Student: You want one number for how much of a directional deposition flux reaches the bottom of a hole. Before any integral, tell me exactly what is being assumed.

Lecturer: Four premises.

(1) Particles fly in straight lines inside the feature, without collisions or deflection.

(2) We count direct flux: particles on their first contact with a surface. Anything re-emitted from a wall is left out.

(3) At every point of the plane of the mouth, the number of particles coming down per unit time, per unit horizontal area and per unit solid angle is K cosⁿθ. Here θ is the angle between the upward vertical and the direction from which the particle comes, 0 ≤ θ < π/2. K is a constant, n ≥ 1, and there is no dependence on azimuth. "Cosine source" means n = 1.

(4) The walls are vertical and the bottom is flat. A trench has width w, depth L and unlimited length. A via is a circular cylinder of diameter w and depth L. In both cases A = L/w.

Every flux will be divided by F₀, the flux on the flat open surface beside the feature.

Student: Premise (3) describes the mouth. The bottom lies a distance L lower. Shouldn't the particles thin out on the way, as 1/r²?

Lecturer: Let us follow them. Take a small patch dA of the mouth and a small receiving surface dS inside the feature, a distance r apart. Let e be the unit vector from dS to dA, and m the unit normal of dS pointing into the open space. Seen from dA, the receiver covers the solid angle dS (e·m)/r². By premise (3) the rate from dA to dS is

K cosⁿθ · dA · dS (e·m)/r².

Now look back from dS. The patch dA is horizontal, so it covers the solid angle dΩ = dA cosθ/r². Replace dA/r² by dΩ/cosθ and divide by dS:

dF = K cosⁿ⁻¹θ (e·m) dΩ.   (I)

The 1/r² has gone into dΩ. A more distant mouth delivers less because it covers less of the receiver's sky.

Student: So for a horizontal receiver e·m = cosθ, and the integrand is K cosⁿθ. I was about to multiply by one more cosine.

Lecturer: That cosine is already in K cosⁿθ, because premise (3) counts particles per horizontal area. A vertical wall will need formula (I) in its full form.

The open surface comes first. It receives from the whole upper hemisphere, with dΩ = 2π sinθ dθ after the azimuth is integrated:

F₀ = 2πK ∫₀^{π/2} cosⁿθ sinθ dθ = 2πK/(n+1).

The integral follows from the substitution c = cosθ, which turns it into ∫₀¹ cⁿ dc.

Student: Then do the via. Which directions does the centre of its bottom see?

Lecturer: Start at the centre and go up along a ray tilted by θ. At height h the ray is a distance h tanθ from the axis. This distance grows with h, so a ray that is inside the radius w/2 at the mouth has been inside it all the way. The condition is L tanθ ≤ w/2, or θ ≤ θₘ with

tanθₘ = (w/2)/L, or A tanθₘ = 1/2.

The visible sky is a full cone, so the azimuth again gives 2π:

F_via/F₀ = (n+1) ∫₀^{θₘ} cosⁿθ sinθ dθ = 1 − cosⁿ⁺¹θₘ.   (II)

From the tangent, cosθₘ = A/√(A² + 1/4). For the cosine source, n = 1, the result is 1 − cos²θₘ = sin²θₘ, which is

F_via/F₀ = 1/(1 + 4A²).   (III)

Student: Does a larger n have to help? You are also changing F₀ when you change n.

Lecturer: The ratio takes care of F₀. At fixed A > 0 the number cosθₘ lies strictly between 0 and 1, so its power n+1 falls as n rises, and (II) rises. At equal open-surface flux, the more collimated source puts more on the centre of the via bottom.

We can also find the gain for a deep via. Put ε = 1/(4A²). Then cosθₘ = (1 + ε)^(−1/2), and (II) reads 1 − (1 + ε)^(−(n+1)/2). Its expansion begins with (n+1)ε/2. Result (III) is ε/(1 + ε), whose expansion begins with ε. As A → ∞ the ratio of the two therefore tends to (n+1)/2.

Student: Now the trench. It has no cone. Along its length I can look down to the horizon, so θ is the wrong variable.

Lecturer: Then we choose angles that suit the trench. Let α be the tilt in the cross-section, measured from the vertical, and β the tilt out of the cross-section, along the trench. The components of e are

across: sinα cosβ,   along: sinβ,   up: cosα cosβ.

These are spherical coordinates whose polar axis lies along the trench, with polar angle π/2 − β and azimuth α. Hence dΩ = cosβ dα dβ. The upward component gives cosθ = cosα cosβ. The upper hemisphere is −π/2 < α < π/2 and −π/2 < β < π/2.

Student: And what does that buy? The limits could still mix α and β.

Lecturer: Check the ray. When it has climbed a height h, its path length is h/(cosα cosβ). Multiply by the across component, and the sideways displacement is h tanα. The angle β has dropped out. Whether a ray clears the walls depends on α alone, and for each permitted α the full range of β is open, because the trench has unlimited length.

For a point on the bottom, (I) becomes

dF = K cosⁿα cosⁿ⁺¹β dα dβ.

The β-integral is the same factor for the trench bottom and for the open surface, so it cancels in the ratio. Define

Sₙ(a) = ∫₀^a cosⁿα dα,   Hₙ = Sₙ(π/2).

Take a bottom point at distance x from the left wall. On the left it sees tilts up to a₁ = arctan(x/L), and on the right up to a₂ = arctan((w − x)/L). The open surface sees π/2 on both sides. Therefore

F_bottom(x)/F₀ = [Sₙ(a₁) + Sₙ(a₂)]/(2Hₙ).   (IV)

At the centre x = w/2 both limits equal αₘ with A tanαₘ = 1/2, the same angle as θₘ, and

F_trench/F₀ = Sₙ(αₘ)/Hₙ.   (V)

For n = 1 we have S₁(a) = sin a and H₁ = 1, so

F_trench/F₀ = sinαₘ = 1/√(1 + 4A²).   (VI)

Student: Compare (VI) with (III). The via is the square of the trench. Can I use that as a rule for every n?

Lecturer: Test it at n = 3. Write s = sinαₘ. Since cos³α = (1 − sin²α) cosα, we get S₃ = s − s³/3 and H₃ = 2/3, so the trench value is s(3 − s²)/2. The via value is 1 − cos⁴θₘ = 1 − (1 − s²)². Square the first and subtract the second:

s²(3 − s²)²/4 − s²(2 − s²) = s²(1 − s²)²/4.

For 0 < s < 1 this is positive. At n = 3 the squared trench value exceeds the via value, so the square rule fails as a general rule.

Student: All right. What about the trench wall? A vertical beam would miss it entirely, so how does the cosine power enter there?

Lecturer: Through (I). Take a point on the left wall at depth z below the mouth. Its normal m points straight across, so e·m = sinα cosβ. Put this into (I), together with cosθ = cosα cosβ and dΩ = cosβ dα dβ:

dF = K (cosα cosβ)ⁿ⁻¹ · sinα cosβ · cosβ dα dβ
   = K cosⁿ⁻¹α sinα · cosⁿ⁺¹β dα dβ.

The β-factor is cosⁿ⁺¹β again, the same as for the open surface, and it cancels once more.

Student: And the limits in α?

Lecturer: The wall faces right, so it receives from α > 0. The ray must pass the mouth before it reaches the opposite wall: z tanα ≤ w. So α runs from 0 to α_w with tanα_w = w/z, which means cosα_w = z/√(z² + w²). The α-integral follows from c = cosα:

∫₀^{α_w} cosⁿ⁻¹α sinα dα = (1 − cosⁿα_w)/n.

The open surface has the α-integral 2Hₙ. Hence

F_wall(z)/F₀ = (1 − cosⁿα_w)/(2nHₙ).   (VII)

For n = 1,

F_wall(z)/F₀ = [1 − z/√(z² + w²)]/2.   (VIII)

This is flux per unit area of wall, divided by flux per unit area of open surface.

Student: At the very top, z → 0, formula (VIII) gives one half. The wall there has nothing in front of it. Why not one?

Lecturer: Because the wall faces sideways. Half of the upper hemisphere lies behind it, and from the other half the cosine source delivers ∫₀^{π/2} sinα dα, which equals ∫₀^{π/2} cosα dα. The open surface receives the integral of cosα over the full range from −π/2 to π/2, which is twice as much. The ratio is 1/2.

Student: I would still like a check that doesn't reuse the same integrals point by point. Do the walls and the bottom together receive what enters the mouth?

Lecturer: They must, since every particle that enters flies straight until it meets a wall or the bottom. Per unit length of trench, the mouth admits F₀w. For the cosine source the two walls receive, in units of F₀,

2 ∫₀^L [1 − z/√(z² + w²)]/2 dz = L − √(L² + w²) + w.

For the bottom, use (IV) with n = 1, where sin a₁ = x/√(x² + L²). The second term is the mirror image of the first under x → w − x, so both contribute equally:

∫₀^w x/√(x² + L²) dx = √(w² + L²) − L.

The sum is w. The balance closes, and it would not close with a wrong factor in (VIII) alone.

Student: For a collimated source I need Sₙ with a large n. Is there a way to do it by hand?

Lecturer: Differentiate sinα cosⁿ⁻¹α and replace sin²α by 1 − cos²α:

d/dα (sinα cosⁿ⁻¹α) = n cosⁿα − (n − 1) cosⁿ⁻²α.

Integrate from 0 to a and solve for Sₙ, for n ≥ 2:

Sₙ(a) = sin a cosⁿ⁻¹a/n + [(n − 1)/n] Sₙ₋₂(a),   S₀(a) = a.   (IX)

At a = π/2 the first term vanishes, so for even n the value Hₙ is π/2 times the product of the fractions 1/2, 3/4 and so on up to (n − 1)/n.

Student: Then let us put a titanium nitride liner into a via. What has to be added to turn flux into film?

Lecturer: A growth model. Assume that titanium atoms arrive with the distribution of premise (3), that each stays where it lands, and that each adds the volume of one TiN formula unit. Assume also that enough nitrogen is available on every surface. The growth rate normal to a surface is then the titanium flux times one fixed volume, so growth rates have the same ratios as fluxes. We take the instant at which deposition starts, when the profile still has the shape of premise (4).

The collimated source has the assumed exponent n = 10. The via has diameter w = 80 nm and depth L = 240 nm, and the open surface grows at 0.5 nm/s.

Student: So A = 3.0, and tanθₘ = 0.167. That makes cosθₘ = 0.9864.

Lecturer: Now use (II) with the power n + 1 = 11:

F_via/F₀ = 1 − cosⁿ⁺¹θₘ = 0.140.

The centre of the via bottom starts to grow at 0.0699 nm/s. With a cosine source and the same rate on the open surface, (III) gives the fraction 0.0270 and the rate 0.0135 nm/s.

Student: The gain is a factor of 5.18. Your deep-via limit (n + 1)/2 would be 5.50, so this via is still below it.

Lecturer: Yes. Now cut a trench with the same w and L into the same surface. From (IX) with n = 10, Hₙ = 0.3866 and Sₙ(αₘ) = 0.1579. The fractions of the open-surface flux are:

Trench bottom, centre: 0.409 collimated, 0.164 cosine.
Trench wall, z → 0: 0.129 collimated, 0.50 cosine.
Trench wall, z → L: 0.0530 collimated, 0.0257 cosine.

Student: I expected collimation to starve the whole wall. It does so at the top, but at the foot the collimated source delivers more.

The two wall curves cross at a depth of 93 nm: above it the cosine source gives the wall the larger fraction, below it the collimated source does. Plotted is F_wall(z)/F₀ from (VII) with n = 10 and from (VIII), down the wall of the trench with w = 80 nm and L = 240 nm.

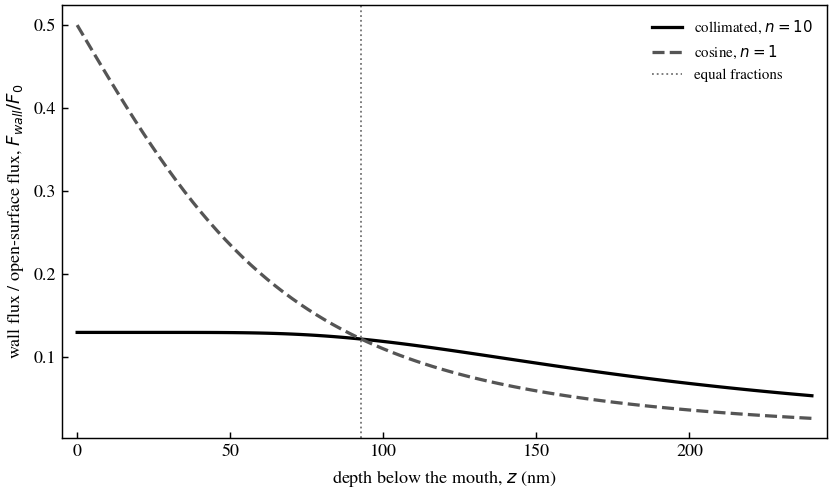

Lecturer: Formula (VII) shows why. At the top, cosα_w = 0 and the wall receives 1/(2nHₙ), which is smaller for the collimated source here. At the foot, the wall sees the source through tilts up to α_w = arctan(1/A). Those steep arrivals are the ones the collimated source supplies more richly, and in this trench they outweigh the cosine source by a factor of 2.06. For the via in this model, the result is a starting growth rate at the bottom centre of 14.0 percent of the rate on the open surface, against 2.70 percent for the cosine source.